Band width and the charge neutrality level

The charge neutrality level E_CNL is the position of the Fermi level at which the gap states of an interface carry no net charge. We take as a premise that it is the zero, inside the gap, of the on-site Green function of the bulk crystal, summed with equal weight over the orbitals of one unit cell:

G(E) = ∫ N(E′) dE′/(E − E′),   G(E_CNL) = 0.   (1)

Here N(E′) is the density of states per cell and per spin, and energies are electron energies, increasing upward. We keep one valence band and one conduction band, separated by a gap. Their weights N_v and N_c are the integrals of N(E′) over each band. They are numbers of states per cell and spin, not the effective densities of states of carrier statistics. The band centres E_1 (valence) and E_2 (conduction) are the mean energies of the two bands.

Inside the gap dG/dE = −∫ N(E′) dE′/(E − E′)² is negative, so G has at most one zero there.

Where the narrow-band assumption enters

The narrow-band assumption replaces E′ in the denominator of (1) by the centre of the band to which the state belongs. Each band then becomes a single pole:

G_0(E) = N_v/(E − E_1) + N_c/(E − E_2).

Setting G_0 = 0 gives N_v(E − E_2) + N_c(E − E_1) = 0, so the narrow-band estimate of E_CNL is

E_0 = (N_v E_2 + N_c E_1)/(N_v + N_c).   (2)

Define the total weight N_t = N_v + N_c, the fractions p = N_v/N_t and q = N_c/N_t, and the separation Δ = E_2 − E_1. Then

E_0 − E_1 = pΔ,   E_2 − E_0 = qΔ.

The distance from each band centre is proportional to that band's weight: the level is repelled by the band with the larger weight.

The replacement of E′ is the one approximation between (1) and (2). It treats the spread of each band as small compared with the distance from its centre to the level. That distance is pΔ for the valence band and qΔ for the conduction band, so the demand is stricter on the band with the smaller weight.

The first correction

For a state in a band with centre E_i, write E′ = E_i + t and z = E − E_i. The geometric series gives

1/(z − t) = 1/z + t/z² + t²/z³ + t³/z⁴ + …,

which converges if |t| < |z| for all states of the band. Now average over the band. The term in t drops out, because E_i is the mean energy. The average of t² is the variance, written σ_v² for the valence band and σ_c² for the conduction band. To second order in the widths, G = G_0 + G_2 with

G_2(E) = N_v σ_v²/(E − E_1)³ + N_c σ_c²/(E − E_2)³.   (3)

Each new term has the same sign as the pole it corrects. At this order, broadening a band therefore strengthens its repulsion of the level.

Put E_CNL = E_0 + δ and expand about E_0. Since G_0(E_0) = 0, the leading terms of the condition G = 0 are

δ · G_0′(E_0) + G_2(E_0) = 0,

where the prime on G_0 denotes the derivative with respect to E. Inserting the distances pΔ and qΔ, and using p + q = 1, gives

G_0′(E_0) = −N_t/(pqΔ²),
G_2(E_0) = (N_t/Δ³)(σ_v²/p² − σ_c²/q²).   (4)

Solving for the shift yields the first correction:

δ = [(N_c/N_v) σ_v² − (N_v/N_c) σ_c²]/Δ.   (5)

The valence width pushes the level up and the conduction width pushes it down. The net shift is upward if σ_v/N_v exceeds σ_c/N_c and downward in the opposite case. The correction thus moves the level away from the band with the larger width per state.

The terms left out of (5) come from the third and higher moments of the bands, and from products of δ with a variance or with itself. The third moments are of third order in the widths, and the rest are of fourth order or higher. For bands symmetric about their centres the odd moments vanish, and the error of (5) starts at fourth order.

A band shape that needs no expansion

To measure that error, let each band have a constant density of states over its full width, W_v or W_c. The variance of such a flat band is W²/12. For E in the gap, the integral (1) gives

G(E) = (N_v/W_v) ln[(E − E_1 + W_v/2)/(E − E_1 − W_v/2)]
  − (N_c/W_c) ln[(E_2 − E + W_c/2)/(E_2 − E − W_c/2)].   (6)

This function falls from +∞ at the valence band top to −∞ at the conduction band bottom. It has one zero in the gap, which can be found numerically.

Size of the correction in a model of SrTiO₃

A cell of SrTiO₃ contains three oxygen atoms with three p orbitals each, and one titanium atom with five d orbitals. We assume that these form a flat valence band of weight N_v = 9 and a flat conduction band of weight N_c = 5. We also assume the round values W_v = 5 eV and W_c = 4 eV, with a gap of 3 eV. The results below belong to this model and are not measured properties of the oxide.

With the zero of energy at the valence band top, the centres are E_1 = −2.50 eV and E_2 = 5 eV, so Δ = 7.50 eV. Equation (2) places the level at E_0 = 2.32 eV.

The ratio of half-width to distance from the level is 0.52 for the valence band and 0.75 for the conduction band. Both are below one, so the series converges at E_0.

In (5), the oxygen p band contributes an upward shift of 0.154 eV and the titanium d band a downward shift of 0.320 eV. The d band dominates although it is the narrower one, because its smaller weight puts the level closer to it. The net correction is δ = -0.166 eV, and the three estimates compare as follows:

- Narrow bands, equation (2): 2.321 eV
- With the first correction (5): 2.156 eV
- Zero of the full function (6): 2.142 eV

The full shift is -0.179 eV, of which the first correction supplies 92 percent. Halving both widths at fixed centres divides δ by 4. It divides the remaining error by 18.2, compared with 16 for a pure fourth-order term.

The shift depends on the assumed d-band width. With the weights, the centres and W_v held fixed:

W_c (eV) | δ from (5) (eV) | full shift from (6) (eV)
2 | 0.074 | 0.078
3 | -0.026 | -0.027
4 | -0.166 | -0.179
5 | -0.346 | -0.382

The sign changes at W_c = W_v N_c/N_v = 2.78 eV. At this width the two prefactors in (6) are equal, and at E_0 so are the two logarithms. The full shift then vanishes together with δ.

The first correction (5) is compared with the full shift from (6) as a function of W_c, at fixed N_v = 9, N_c = 5, W_v = 5 eV and Δ = 7.50 eV. The two curves stay close and cross zero together: the level lies above E_0 for a narrow d band and below it for a wide one. Toward the largest widths they separate, and (5) underestimates the downward shift, by 0.036 eV at W_c = 5 eV.

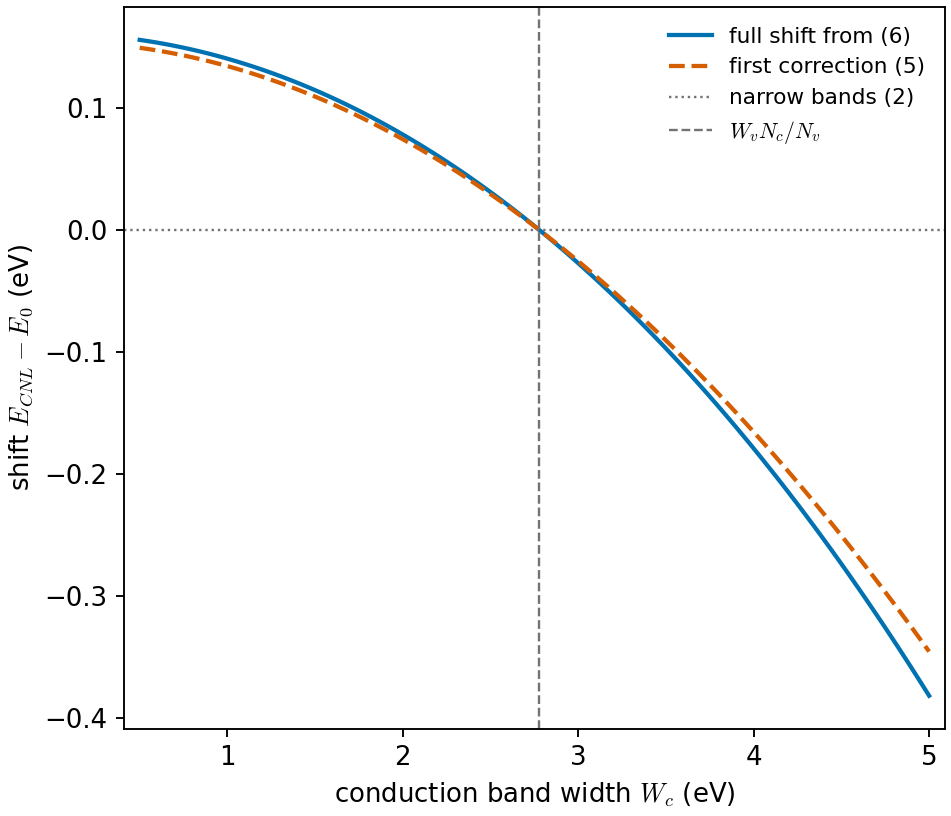

What the shift means for a contact

Let φ be the electron barrier, the conduction band bottom minus the Fermi level at the interface. Let φ_0 be its value without interface charge, and φ_CNL the conduction band bottom minus E_CNL. Assume a constant density D_it of interface states per area and energy, and leave out the space charge of the oxide.

The interface states carry the charge −eD_it(φ_CNL − φ) per area, where e is the elementary charge. The opposite charge lies in the metal, across a layer of thickness d and relative permittivity ε. Negative charge on the oxide side raises the barrier, so

φ = φ_0 + λ(φ_CNL − φ),   λ = e²D_it d/(εε_0),

with ε_0 the vacuum permittivity. Hence

φ = Sφ_0 + (1 − S)φ_CNL,   S = 1/(1 + λ).   (7)

At fixed band edges and fixed φ_0, lowering E_CNL raises the barrier by (1 − S) times that amount.

Assume D_it = 10¹⁴ cm⁻² eV⁻¹ and d = 0.5 nm. Assume also that the layer has the high-frequency dielectric constant of SrTiO₃, ε = 5.2 (compiled value, Pishtshev 2010). The pinning factor is then S = 0.36. For W_c = 4 eV, the barrier lies above its narrow-band estimate by 0.105 eV according to (5), and by 0.114 eV according to (6).

Finally, let the current cross the barrier by thermionic emission with a fixed prefactor. The zero-bias contact resistivity is then proportional to exp(φ/k_BT), where k_B is the Boltzmann constant and T the temperature. At 300 K the first correction multiplies the model's contact resistivity by 59, and all higher orders together multiply it by a further 1.4.